Chromium gettering: the best one-hour ramp from two isothermal holds

Model

A model wafer contains dissolved chromium at a uniform concentration C, initially Ci. Sinks of fixed number and size exchange metal with the solution. Assume

dC/dt = −R,  R = k(C − Ceq),  (1)

k ∝ exp(−Ed β),  Ceq ∝ exp(−Es β),  β = 1/(kB T).

Here k is the capture rate constant, Ceq the solubility and kB Boltzmann's constant. The positive energies Ed and Es and both prefactors are constant. The wafer follows any schedule T(t) without lag, with no limit on T or on its rate of change.

Data

The readings are made for the exercise and rounded; what is inferred from them belongs to the model wafer. Two holds, j = 1, 2, each start at Ci = 1.0 × 10¹⁴ cm⁻³. Each gives a reading mⱼ at time tⱼ and a final plateau pⱼ, taken as Ceq(Tⱼ).

Hold 1: T₁ = 1200 K, t₁ = 200 s, m₁ = 2.5 × 10¹³ cm⁻³, p₁ = 1.0 × 10¹³ cm⁻³
Hold 2: T₂ = 1000 K, t₂ = 1800 s, m₂ = 9.4 × 10¹² cm⁻³, p₂ = 4.7 × 10¹⁰ cm⁻³

The four readings have independent relative standard errors σ = 5 %. Times, temperatures and Ci are taken as error-free.

Problem: find Ed, Es and the schedule that leaves the least dissolved chromium, Cf, at tf = 3600 s. Propagate the errors to first order.

1. Inversion

At constant T, (1) gives

C = Ceq + (Ci − Ceq) exp(−kt).  (2)

With Δβ = β₂ − β₁,

kⱼ = ln[(Ci − pⱼ)/(mⱼ − pⱼ)]/tⱼ,
Ed = ln(k₁/k₂)/Δβ,  Es = ln(p₁/p₂)/Δβ.  (3)

Result: k₁ = 0.00896 s⁻¹, k₂ = 0.00132 s⁻¹, Ed = 0.99 eV, Es = 2.77 eV.

2. Optimum schedule

At fixed C,

∂R/∂β = k[(Ed + Es)Ceq − Ed C].

The bracket decreases with β and changes sign once. With r = Es/Ed, R is therefore greatest at the supersaturation

C/Ceq = S = 1 + r = 1 + Es/Ed.  (4)

For C = Ci this fixes the starting point, provided β₀ > 0:

β₀ = β₁ − ln[Ci/(S p₁)]/Es,  k₀ = k₁[Ci/(S p₁)]^(1/r).

Define τ = S/k₀ and y = (Ci/C)^(1/r). Since k ∝ Ceq^(1/r), condition (4) means k = k₀/y, and the greatest rate is rC/(τy). For any schedule, then,

dy/dt = yR/(rC) ≤ 1/τ.

Hence y ≤ 1 + t/τ, with equality if (4) holds throughout. The largest y is the smallest C, so constant supersaturation is the optimum over the whole run. With u = 1 + t/τ,

C = Ci u^(−r),  k = S/(τu),  β = β₀ + (ln u)/Ed.  (5)

The slope d ln C/d ln t = −rt/(t + τ) tends to −r: for t ≫ τ, C falls as t^(−Es/Ed).

The data give r = 2.79, S = 3.79 and τ = 299 s. The ramp runs from 1245 K to 974 K and leaves Cf = 7.7 × 10¹⁰ cm⁻³. Minimising (2) numerically over T at t = tf gives the best isothermal hold: 1040 K, which leaves 2.9 times as much.

Keeping the supersaturation constant, as in (5), gives the smallest C at every instant, as the plot of C(t) for the ramp and for three isothermal holds (2), all starting from Ci, shows. The hold at T₁ = 1200 K falls quickly but stalls at its plateau p₁, while the hold at T₂ = 1000 K is so slow that it is still far above p₂ at tf. The best hold, at 1040 K, is a compromise between fast capture and low solubility, and it too stays above the ramp throughout.

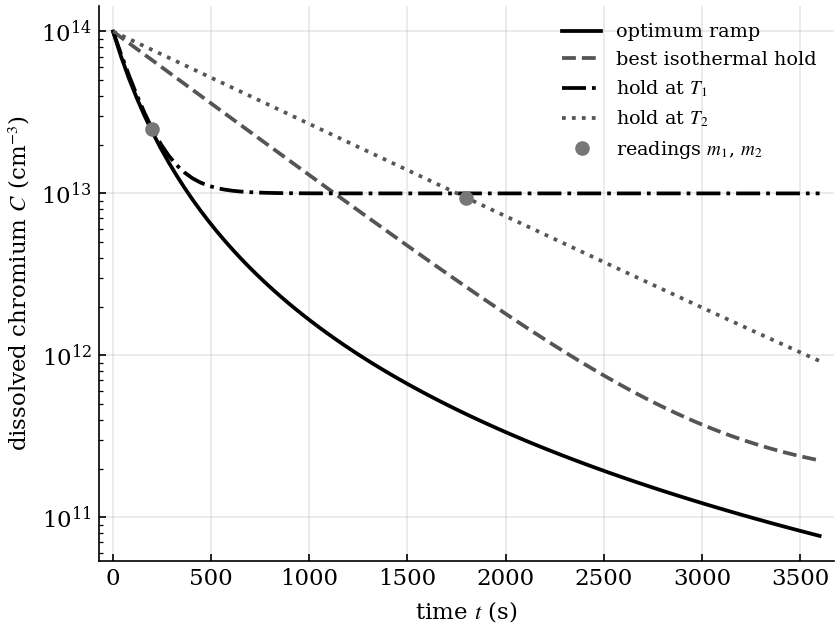

3. Errors of the parameters

Differentiate kⱼ in (3):

δ ln kⱼ = −aⱼ δ ln mⱼ + bⱼ δ ln pⱼ,
aⱼ = mⱼ/[kⱼtⱼ(mⱼ − pⱼ)],
bⱼ = [pⱼ/(kⱼtⱼ)][1/(mⱼ − pⱼ) − 1/(Ci − pⱼ)].

Independent errors add in quadrature:

σ(Es) = √2 σ/Δβ = 0.037 eV,
σ(Ed) = σ√(a₁² + b₁² + a₂² + b₂²)/Δβ = 0.028 eV.

Both energies contain the plateaus, so their errors are correlated. For their ratio, collect the errors of each hold in

gⱼ = δ ln pⱼ − r δ ln kⱼ = (1 − r bⱼ) δ ln pⱼ + r aⱼ δ ln mⱼ.

The gⱼ are independent, with standard deviations

sⱼ = σ√[(1 − r bⱼ)² + r²aⱼ²],

here s₁ = 0.13 and s₂ = 0.077. Then δS = (δEs − r δEd)/Ed = (g₁ − g₂)/(Ed Δβ), and

σ(S) = √(s₁² + s₂²)/(Ed Δβ) = 0.079.

4. Error of the residual chromium

Linearise (1) about (5). A change of schedule drops out at first order, because ∂R/∂β = 0. With C − Ceq = rCeq,

d(δC)/dt = −k δC + kCeq g,  g = δ ln Ceq − r δ ln k,

where the variations in g are taken at fixed β, and δC(0) = 0.

Let U = 1 + tf/τ. A disturbance at time t reaches tf damped by exp(−∫k dt) = (u/U)^S, the integral running from t to tf. Its source has the strength kCeq = Cf (U/u)^r/(τu). The product of the two is Cf/(tf + τ), so all instants carry equal weight:

δ ln Cf = f ⟨g⟩,  f = tf/(tf + τ),

with ⟨ ⟩ the time average over the ramp. Now g is linear in β and equals gⱼ at βⱼ. Averaging (5) gives

⟨β⟩ = β₀ + [(ln U)/f − 1]/Ed.

With w₂ = (⟨β⟩ − β₁)/Δβ and w₁ = 1 − w₂,

δ ln Cf = f(w₁g₁ + w₂g₂),
σ(ln Cf) = f√(w₁²s₁² + w₂²s₂²).

Here f = 0.923, w₁ = 0.25 and w₂ = 0.75.

Answer

Ed = 0.99 ± 0.03 eV and Es = 2.77 ± 0.04 eV. The best ramp holds C/Ceq at 3.79 ± 0.08 and leaves 7.7 × 10¹⁰ cm⁻³, with a relative standard error of 6.1 %. The hotter hold supplies most of the variance of S (74 %), the colder hold most of that of ln Cf (76 %).